Optimum bias of a shot-limited two-beam interferometer: response to changed conditions

1. Premises

An optical fibre faces a micromechanical plate on a chip across a gap of refractive index 1. Light of wavelength λ returns to a photodetector along two paths. The reference beam, reflected at the fibre end, delivers power P_r. The signal beam, reflected once at the plate at normal incidence, delivers power P_m. A displacement x that widens the gap lengthens the round trip by 2x, so the detected power is

P = P₀(1 + V cos φ),  φ = 4πx/λ + const.  (1)

For mutually coherent beams in the same spatial mode and polarisation, the mean power and the visibility are

P₀ = P_r + P_m,  V = 2√(P_r P_m)/P₀.  (2)

The model:

• Two beams interfere. Their powers do not depend on x, and 0 < P_m < P_r, so 0 < V < 1.
• The bias is the mean value of φ, taken in 0 < φ < π. Quadrature is φ = π/2. The dark side is φ > π/2, the bright side φ < π/2.
• The measured motion is small, and P is linearised about the bias.
• The photocurrent is I = RP with R = ηeλ/(hc). Here η is the quantum efficiency, e the elementary charge, h Planck's constant and c the speed of light.
• Photoelectrons obey Poisson statistics, so the one-sided current noise density is S_I = 2eI. No other noise enters before change 8.
• Motion of the plate, whatever its cause, counts as signal. The displacement noise power is S_x = S_I/(dI/dx)², in m²/Hz. Its square root is the noise amplitude.

2. The optimum

From (1), dI/dx = −(4π/λ)RP₀V sin φ. With u = cos φ,

S_x = K f(u)/(P₀V²),  f(u) = (1 + Vu)/(1 − u²),  K = hcλ/(8π²η).  (3)

At quadrature f = 1, and the noise power is S_q = K/(P₀V²).

A step from quadrature towards the dark side lowers the shot noise in first order and the slope in second order. The minimum therefore lies on the dark side. To locate it, differentiate:

df/du = (Vu² + 2u + V)/(1 − u²)².

The two roots of the numerator are real and have product 1, so one lies in −1 < u < 1. Since f diverges at both ends of that interval, this root is the minimum:

cos φ_opt = −(1 − s)/V,  s = √(1 − V²).  (4)

At a stationary point a quotient equals the quotient of the derivatives of its numerator and denominator. Hence f = V/(−2u) = V²/[2(1 − s)]. With V² = (1 − s)(1 + s),

S_min = S_q(1 + s)/2 = K/[2P₀(1 − s)].  (5)

Because 0 < s < 1, the optimum saves less than a factor 2 in noise power over quadrature.

3. The result in terms of the two beams

Define the amplitude ratio r = √(P_m/P_r). Equation (2) gives V = 2r/(1 + r²), s = (1 − r²)/(1 + r²) and P₀(1 − s) = 2P_m. Equations (4) and (5) become

cos φ_opt = −r,  S_min = K/(4P_m).  (6)

The optimum lies at an offset ψ = φ_opt − π/2 = arcsin r from quadrature. For small V, ψ ≈ r ≈ V/2.

In (3), write P = P_r(1 + r² + 2ru) and use 1 + r² + 2ru = (1 − u²) + (u + r)². At any bias,

S_x/S_min = 1 + (cos φ + r)²/sin²φ.  (7)

A phasor argument explains why P_r is absent from S_min. Let E = √P_r + √P_m exp(iφ), so that P = |E|². Shot noise referred to P has density 2hcP/(ηλ). Referred to |E| = √P it is divided by 4P and becomes hc/(2ηλ), independent of the power.

A phase step dφ moves E by √P_m dφ, at right angles to the signal phasor. The whole step appears in |E| when E is also at right angles to the signal phasor. That condition is √P_r cos φ + √P_m = 0, which is (6). The weaker beam sets the length of the step, and the stronger beam sets the bias at which the step is fully seen.

4. Question

A fibre readout has λ = 1550 nm and V = 0.2. The model takes an assumed mean power P₀ = 100 µW and an assumed efficiency η = 0.8; the absolute noise levels below belong to this model. The baseline is

• s = 0.9798 and r = 0.1010;
• P_r = 99.0 µW and P_m = 1.01 µW;
• φ_opt = 95.8°, so ψ = 5.80°, or a gap wider by λψ/(4π) = 12.5 nm than at quadrature;
• (1 + s)/2 = 0.9899 and √S_min = 34.7 fm/√Hz.

Starting from this baseline each time, make one change:

1) move the bias to quadrature;
2) let the gap drift by ±50 nm;
3) double the laser power;
4) halve the wavelength;
5) multiply the signal power by 4;
6) multiply the reference power by 4, or divide it by 25;
7) rotate the signal polarisation by 60°;
8) add amplifier noise equal to the shot noise at quadrature.

In changes 3 to 8 the bias is reset to the new optimum. Let G be the new noise power divided by the baseline S_min. Predict the sign and size of the effect, then calculate G. Primes mark values after a change.

5. Answers

Change 1: bias at quadrature

Reasoning. Any departure from the minimum raises the noise. The slope becomes steeper, but the detector also receives more light. Setting cos φ = 0 in (7) gives G = 1 + r². With r ≈ V/2, expect a rise of about 1.0 %.

Calculation. The detected power goes from P₀s to P₀, a factor 1.0206. The squared slope grows by 1/(1 − r²) = 1.0103. Their quotient is G = 1.0102.

Change 2: gap drift without correction

Reasoning. The drift shifts the bias by ±δ, with δ = 4π|Δx|/λ = 0.405 rad. For small r, (7) is close to 1/sin²φ with its minimum close to π/2. Either direction should then give G ≈ 1/cos²δ = 1.184.

The slope vanishes at φ = 0 and at φ = π, and the optimum is nearer to π. A drift towards the dark side should therefore cost more. Expanding (7) about the optimum gives the same sign:

G = 1 + δ² ± rδ³/√(1 − r²) + O(δ⁴),

with the upper sign for the dark side.

Calculation. Put φ = φ_opt ± δ in (7). The wider gap (dark side) gives G = 1.193. The narrower gap (bright side) gives G = 1.176. The symmetric estimate lies between them.

Change 3: laser power doubled

Reasoning. Both beams double, so r, V and φ_opt stay fixed. The shot noise power doubles and the squared slope grows fourfold. The noise power should halve.

Calculation. Equation (5) with P₀′ = 200 µW gives G = 0.500. The noise amplitude is multiplied by 0.707.

Change 4: wavelength halved, with powers and η fixed

Reasoning. The phase per unit displacement doubles, which alone would divide S_x by 4. Each photon carries twice the energy, so the photoelectron rate halves and the relative shot noise power doubles. The net factor should be 1/2. The optimum phase (4) does not contain λ.

Calculation. At λ′ = 775 nm, K is halved and (5) gives G = 0.500. The offset ψ is unchanged as an angle, but as a gap change it shrinks to 6.24 nm.

Change 5: signal power multiplied by 4

Reasoning. The signal phasor doubles in length. A given displacement moves E twice as far against the same noise in |E|, so G should be 1/4. Since r doubles, V nearly doubles and the optimum moves about twice as far from quadrature.

Calculation. Equation (2) gives P₀′ = 103 µW and V′ = 0.388. Equations (4) and (5) give ψ′ = 11.7° and G = 0.250. Working at quadrature would now cost 4.08 % in noise power, against 1.02 % at the baseline.

Change 6: reference power raised or lowered

Reasoning. A stronger reference lowers V, and a weaker one raises it. By (6), neither affects S_min while P_r > P_m. At the optimum the detected power is P_r − P_m, and the squared slope is (dP/dφ)² = 4P_m(P_r − P_m). Noise power and squared slope scale together, so G should be 1. The bias does respond: towards quadrature for the stronger reference, towards the dark fringe for the weaker.

Calculation. With P_r multiplied by 4, P₀′ = 397 µW and V′ = 0.101. Equations (4) and (5) give ψ′ = 2.90° and G = 1.

With P_r divided by 25, P₀′ = 4.97 µW and V′ = 0.805. Then ψ′ = 30.3° and G = 1. At quadrature this readout would have 1.26 times the baseline minimum noise power. Gaining visibility by dimming the reference thus leaves the optimum noise unchanged and raises the noise at quadrature.

The noise power S_x from (3), divided by the baseline S_min, is plotted against the bias at fixed λ and η for the baseline, for P_m multiplied by 4, and for P_r multiplied by 4 or divided by 25. Changing the reference moves the minimum from 95.8° to 92.9° or 120.3° but leaves its height at 1. Only the stronger signal lowers the minimum, to 1/4 at 101.7°.

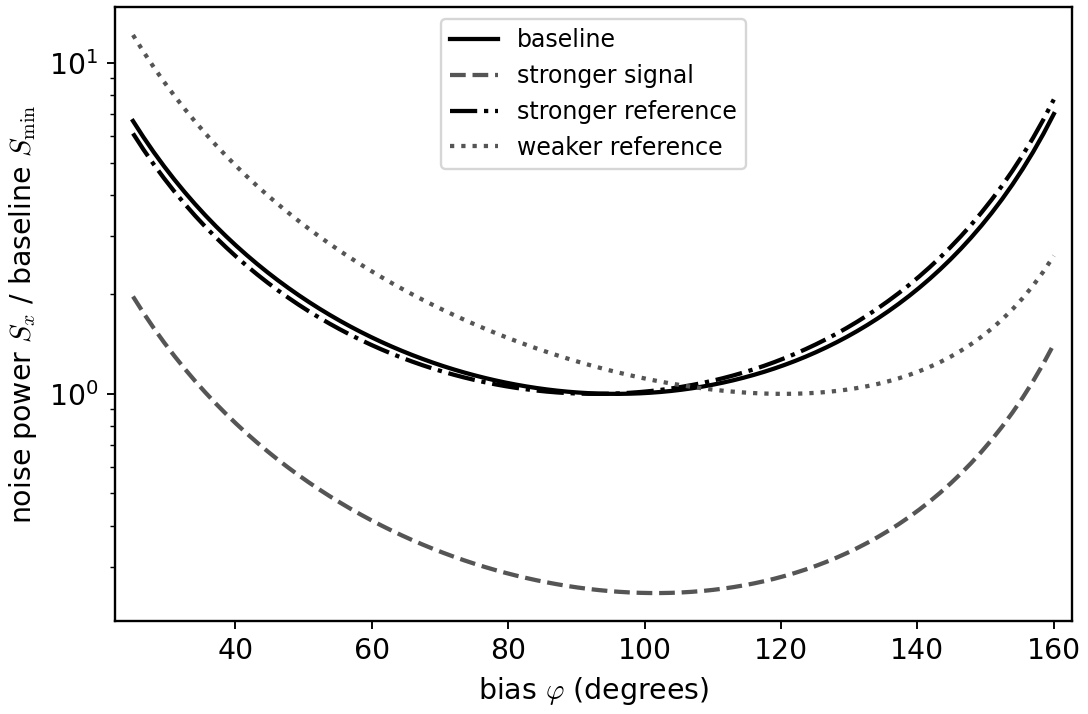

Change 7: signal polarisation rotated

Take both beams linearly polarised and the detector insensitive to polarisation. After a rotation by θ, the part of the signal field parallel to the reference is reduced by cos θ. The whole signal power still reaches the detector. Equation (1) holds with P₀ unchanged and V′ = V cos θ.

Reasoning. At θ = 60° the fringe amplitude halves under the same mean power, so S_q grows fourfold. The lower visibility also brings (1 + s)/2 closer to 1, so less is recovered by the choice of bias. Expect G slightly above 4 and an offset about half as large.

Calculation. With V′ = 0.100 and s′ = 0.9950, (4) gives ψ′ = 2.87°. Equation (5) gives

G = 4(1 + s′)/(1 + s) = 4.03.

Change 8: amplifier noise added

Take a white current noise, independent of the bias and uncorrelated with the shot noise. Write its density as 2eRP_a, which defines an equivalent power P_a. The total is

S_I = 2eR(P₀ + P_a + P₀V cos φ),

and the slope is unchanged. Equations (3) to (5) therefore hold with the effective values

P₀′ = P₀ + P_a,  V′ = VP₀/(P₀ + P_a).  (8)

Equality with the shot noise at quadrature means P_a = P₀.

Reasoning. At quadrature the noise power doubles. Half of it now comes from a source that does not fall on the dark side, so the offset should about halve. On the dark side the amplifier noise exceeds the shot noise, so G should be slightly above 2.

Calculation. Equation (8) gives V′ = 0.100, and (4) gives ψ′ = 2.87°. From (5),

G = 2(1 + s′)/(1 + s) = 2.015.

The reference power now affects the minimum. Inserting (2) and (8) in (5),

S_min = K/(2[P₀′ − √(P₀′² − 4P_r P_m)]),  P₀′ = P_r + P_m + P_a.

At fixed P_m and P_a this tends to K/(4P_m) as P_r → ∞. With the same amplifier, multiplying P_r by 4 brings G down from 2.015 to 1.253. The null response in change 6 thus rests on the premise that the readout is shot-limited.

6. Collected responses

Change | Bias φ (degrees) | G | √S_x (fm/√Hz)
Baseline | 95.8 | 1 | 34.7
1, quadrature | 90.0 | 1.01 | 34.9
2, wider gap | 119.0 | 1.19 | 37.9
2, narrower gap | 72.6 | 1.18 | 37.7
3, laser power doubled | 95.8 | 0.500 | 24.6
4, wavelength halved | 95.8 | 0.500 | 24.6
5, stronger signal | 101.7 | 0.250 | 17.4
6, stronger reference | 92.9 | 1 | 34.7
6, weaker reference | 120.3 | 1 | 34.7
7, polarisation rotated | 92.9 | 4.03 | 69.7
8, amplifier noise | 92.9 | 2.02 | 49.3

The stronger reference, the rotated polarisation and the amplifier noise each bring the visibility entering (4) to about half its baseline value. They call for nearly the same bias, yet give G = 1, 4.03 and 2.02. By (4) and (5), the visibility fixes the optimum phase and the saving over quadrature, while the noise level at given λ and η is fixed by the product P₀(1 − s).